Open-circuit transient of a lead adlayer replaced by copper: the assumption of constant ion activity at the surface

STATEMENT

A lead adlayer on gold is removed by Cu²⁺ at open circuit, from full coverage and with first-order rate constant k. If the adlayer follows the Langmuir isotherm and the Pb²⁺ activity at the surface keeps its bulk value, the potential is

E₀(t) = E½ + (RT/(mF)) ln(exp(kt) − 1), t > 0.

The replacement itself releases Pb²⁺ at the surface. If this lead leaves by planar diffusion, the potential becomes

E(t) = E₀(t) + (RT/(mF)) ln[1 + ε daw(√(kt))],

with

ε = (2Γ/c₀) √(k/(πD)),
daw(x) = exp(−x²) ∫₀ˣ exp(v²) dv (the Dawson function).

The first correction, linear in ε, is

ΔE₁(t) = (RT/(mF)) ε daw(√(kt)).

It is positive, vanishes at t = 0 and at late times, and has a single maximum at kt = 0.854. The late slope RTk/(mF) is unchanged in the limit of large t.

In the model cell specified below the maximum of ΔE₁ is 1.18 mV. A rate constant calculated from one potential reading at half coverage, with the constant-activity formula, comes out too large by 6.5 % to first order.

SYMBOLS AND CONVENTIONS

E is the electrode potential against a fixed reference electrode. The electrode reaction is written as a reduction,

Pb²⁺ + m e⁻ + vacant site ⇌ adsorbed Pb, m = 2.

θ is the lead coverage as a fraction of saturation, and Γ is the saturation amount per unit of electrode area. c₀ is the bulk concentration of Pb²⁺, and D is its diffusion coefficient. E½ is the equilibrium potential at θ = 1/2 when the Pb²⁺ activity at the surface equals the bulk activity. R, T and F are the gas constant, the absolute temperature and the Faraday constant. The dimensionless time is τ = kt.

PREMISES KEPT THROUGHOUT

1. The adlayer is Langmuirian: all sites bind lead with the same energy, without lateral interaction. A site that has lost its lead counts as vacant, also where copper has been deposited, and its binding energy for lead is unchanged.

2. The coverage obeys dθ/dt = −kθ with θ(0) = 1. The constant k depends neither on the potential nor on the concentration of Pb²⁺.

3. At each instant the adlayer is in equilibrium with the Pb²⁺ directly at the surface.

4. The electrode is flat, the solution is still and fills a half-space, and the Pb²⁺ concentration is c₀ everywhere at t = 0.

5. A supporting electrolyte in excess fixes the activity coefficient of Pb²⁺ and removes its migration. Activity ratios then equal concentration ratios, and Pb²⁺ moves by diffusion.

The assumption examined is a further one: that the concentration at the surface stays at c₀ while the adlayer dissolves.

SIZE IN A MODEL CELL

The cell is a model of the kind Pb on Au replaced by Cu²⁺, at T = 298.15 K. Its parameters are assumed: Γ = 1.5 × 10⁻⁵ mol/m², k = 0.1 s⁻¹, D = 1 × 10⁻⁹ m²/s and c₀ = 1 mol/m³. The results below belong to this model.

The size of ε follows from two lengths. The layer of bulk solution that holds as much lead as the full adlayer has the thickness Γ/c₀ = 15 µm. The diffusion length during the time 1/k is √(D/k) = 100 µm. Their ratio, multiplied by 2/√π, is ε = 0.169. The voltage scale is RT/(mF) = 12.8 mV.

Each line below gives the coverage, the constant-activity potential, the first correction, the full logarithmic correction, and the first-order relative error of a rate constant calculated from that single reading.

kt = 1/4: θ = 0.779; E₀ − E½ = −16.2 mV; ΔE₁ = 0.923 mV; full correction 0.891 mV; error of k 6.4 %.

kt = 1: θ = 0.368; E₀ − E½ = 6.95 mV; ΔE₁ = 1.17 mV; full correction 1.12 mV; error of k 5.8 %.

kt = 2: θ = 0.135; E₀ − E½ = 23.8 mV; ΔE₁ = 0.984 mV; full correction 0.948 mV; error of k 3.3 %.

kt = 4: θ = 0.0183; E₀ − E½ = 51.1 mV; ΔE₁ = 0.655 mV; full correction 0.639 mV; error of k 1.3 %.

The maximum of the correction falls at t = 8.54 s. There the first correction is 1.18 mV and the full one 1.13 mV. Both are below a tenth of RT/(mF).

How does the correction to the potential develop while the adlayer dissolves? The first correction ΔE₁ and the full logarithmic correction are plotted against kt for the model cell, with T = 298.15 K, Γ = 1.5 × 10⁻⁵ mol/m², k = 0.1 s⁻¹, D = 1 × 10⁻⁹ m²/s and c₀ = 1 mol/m³ held fixed. Both curves rise steeply from zero, pass their maximum at kt = 0.854 and then fall slowly, with the first correction slightly above the full one.

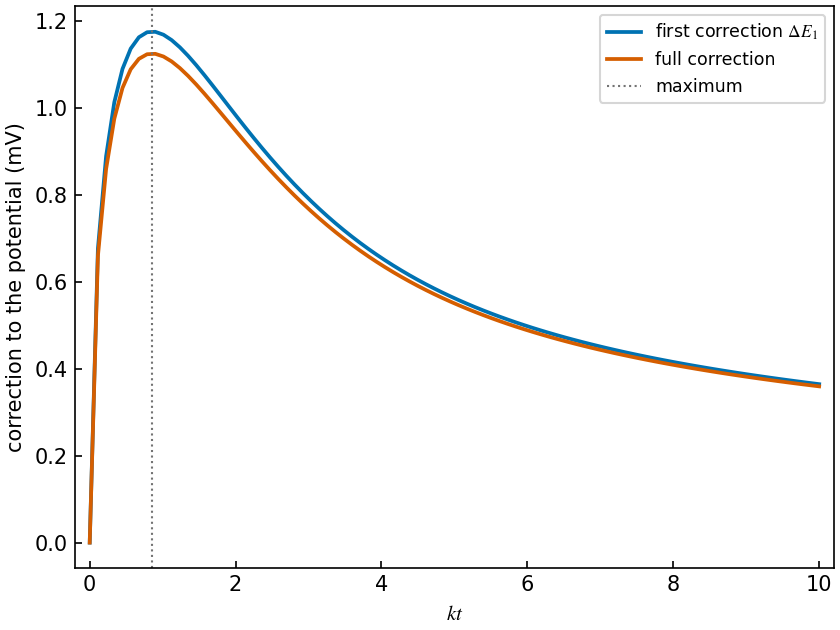

PROOF

Step 1. Where the assumption enters.

The chemical potential of a Langmuir adlayer contains the term RT ln[θ/(1 − θ)], and that of the dissolved ion contains RT ln a, where a is the activity of Pb²⁺ at the surface. Equilibrium of the reduction written above gives

E = E° + (RT/(mF)) ln[a(1 − θ)/θ],

where E° collects the standard terms. At θ = 1/2 and a equal to the bulk activity a₀, this defines E½ = E° + (RT/(mF)) ln a₀. Subtraction leaves

E = E½ + (RT/(mF)) { ln[(1 − θ)/θ] + ln(a/a₀) }.

Premise 2 gives θ = exp(−kt), so (1 − θ)/θ = exp(kt) − 1. The first logarithm is therefore the one in E₀(t).

The constant-activity formula follows when the second logarithm is set to zero. This is the one place where the assumption acts. By premise 5, a/a₀ = c(0,t)/c₀, where c(0,t) is the concentration at the surface. What remains is to find c(0,t).

Step 2. The surface concentration.

Each mole of lead that leaves the adlayer enters the solution as Pb²⁺. The release rate per unit area is

J(t) = −Γ dθ/dt = Γk exp(−kt).

Let an amount N per unit area be released at the surface at time zero. In the half-space z > 0 it produces the excess concentration

g(z,t) = [N/√(πDt)] exp(−z²/(4Dt)).

This function satisfies the diffusion equation ∂g/∂t = D ∂²g/∂z². Its integral over z from 0 to ∞ is N, and its gradient at z = 0 is zero, so no lead passes the surface after the release. At the surface itself g(0,t) = N/√(πDt).

The diffusion equation is linear, so the contributions of all earlier releases add:

c(0,t) − c₀ = ∫₀ᵗ Γk exp(−kt′)/√(πD(t − t′)) dt′.

Substitute v = √(k(t − t′)). Then t′ = t − v²/k, the magnitude of dt′ is (2v/k) dv, and 1/√(t − t′) = √k/v. The factor v cancels, and

c(0,t) − c₀ = 2Γ√(k/(πD)) exp(−kt) ∫₀^√(kt) exp(v²) dv = c₀ ε daw(√(kt)).

Division by c₀ gives a/a₀ = 1 + ε daw(√(kt)). Inserted in the second logarithm of step 1, this is the stated E(t). Under premises 1 to 5 no expansion in ε has been made so far.

Step 3. The first correction and its remainder.

Write y = ε daw(√(kt)), which is positive for t > 0. The Taylor expansion of ln(1 + y) begins with y, which gives ΔE₁. For y ≥ 0,

y − y²/2 ≤ ln(1 + y) ≤ y.

The right inequality holds because the two sides agree at y = 0 and the derivative 1/(1 + y) does not exceed 1. The left one holds because the derivative of ln(1 + y) − y + y²/2 is y²/(1 + y), which is not negative. The first correction is thus an upper bound to the full one and exceeds it by at most (RT/(mF)) y²/2. At the maximum in the model cell this bound on the difference is 0.054 mV.

Step 4. The maximum.

Differentiation of the definition gives

daw′(x) = 1 − 2x daw(x).

At a stationary point daw = 1/(2x), and a second differentiation gives daw″ = −2 daw < 0 there. Every stationary point for x > 0 is therefore a maximum. Two maxima would need a minimum between them, so there is at most one. The function is zero at x = 0, positive for x > 0, and tends to zero at large x by step 5, so there is exactly one.

The root of 2x daw(x) = 1 is x = 0.924, which gives kt = 0.854 and daw = 0.541. The largest first correction is

ΔE₁,max = 0.541 (RT/(mF)) ε.

It is proportional to Γ/c₀ and to √(k/D).

Step 5. Early and late times.

For small x the integral in daw(x) tends to x and the exponential in front tends to 1. At early times the correction is therefore (RT/(mF)) ε√(kt) to leading order and vanishes as t → 0. The divergence of E₀ to −∞ at t = 0 remains: it comes from the coverage term and not from the activity.

For large x, compare ∫₀ˣ exp(v²) dv with exp(x²)/(2x). The derivatives of the two are exp(x²) and exp(x²)[1 − 1/(2x²)]. Their ratio tends to 1, so by l'Hôpital's rule 2x daw(x) → 1. Hence, to leading order at late times,

ΔE₁ ≈ (RT/(mF)) Γ/(c₀√(πDt)).

The constant k has dropped out. The expression is that of the whole amount Γ released at time zero, in agreement with g(0,t). At t = 100 s this leading term gives 0.344 mV in the model cell, and ΔE₁ with the Dawson function gives 0.365 mV.

The slope to first order in ε is

dE/dt = (RTk/(mF)) { 1/(1 − exp(−τ)) + ε[1 − 2√τ daw(√τ)]/(2√τ) }.

The second term is positive before the maximum of the correction and negative after it. At large τ its bracket tends to zero and its denominator grows, so the slope tends to RTk/(mF), which is 1.28 mV/s in the model cell. At kt = 4 the first term contributes 1.31 mV/s and the second −0.011 mV/s.

Step 6. The effect on a rate constant.

Suppose that E½ is known at the bulk activity and that one reading E at time t is converted with the constant-activity formula. The apparent rate constant is

k_app = (1/t) ln{1 + exp[mF(E − E½)/(RT)]}.

Insert the corrected potential:

k_app t = ln{1 + [exp(τ) − 1](1 + y)}, y = ε daw(√τ).

At y = 0 the right side equals τ. Its derivative with respect to y at y = 0 is [exp(τ) − 1]/exp(τ) = 1 − exp(−τ). To first order,

(k_app − k)/k = ε daw(√τ) [1 − exp(−τ)]/τ.

The error is positive: the released lead raises the potential, and the formula attributes the rise to faster loss of coverage. In the model cell the error at kt = 4 is smaller than at kt = 1.

At half coverage τ = ln 2. The constant-activity formula lets the potential pass E½ at this moment, t = 6.93 s. There the derivative of ln(exp(τ) − 1) with respect to τ is 2, so the crossing is advanced to first order by

δt = ε daw(√(ln 2))/(2k) = 0.454 s.

Solving [exp(τ) − 1][1 + ε daw(√τ)] = 1 without expansion places the crossing at 6.51 s. The potential thus reaches E½ while more than half of the lead is still adsorbed.

CHOICE OF THE BULK CONCENTRATION

Let the correction be required to stay below a tolerance δE at all times. Since the first correction bounds the full one from above, it suffices that ΔE₁,max does not exceed δE. With daw = 1/(2x) at the maximum x = 0.924, this gives

c₀ ≥ (RT/(mF)) Γ√(k/(πD)) / (x δE).

For δE = 0.1 mV, with the other parameters of the model cell unchanged, the bound is c₀ = 11.8 mol/m³. The change from 1 mol/m³ to this value moves E½ by (RT/(mF)) ln(c₀,new/c₀,old) = 31.7 mV in the positive direction. The time-dependent part of E₀ is unaffected, because it contains neither c₀ nor Γ.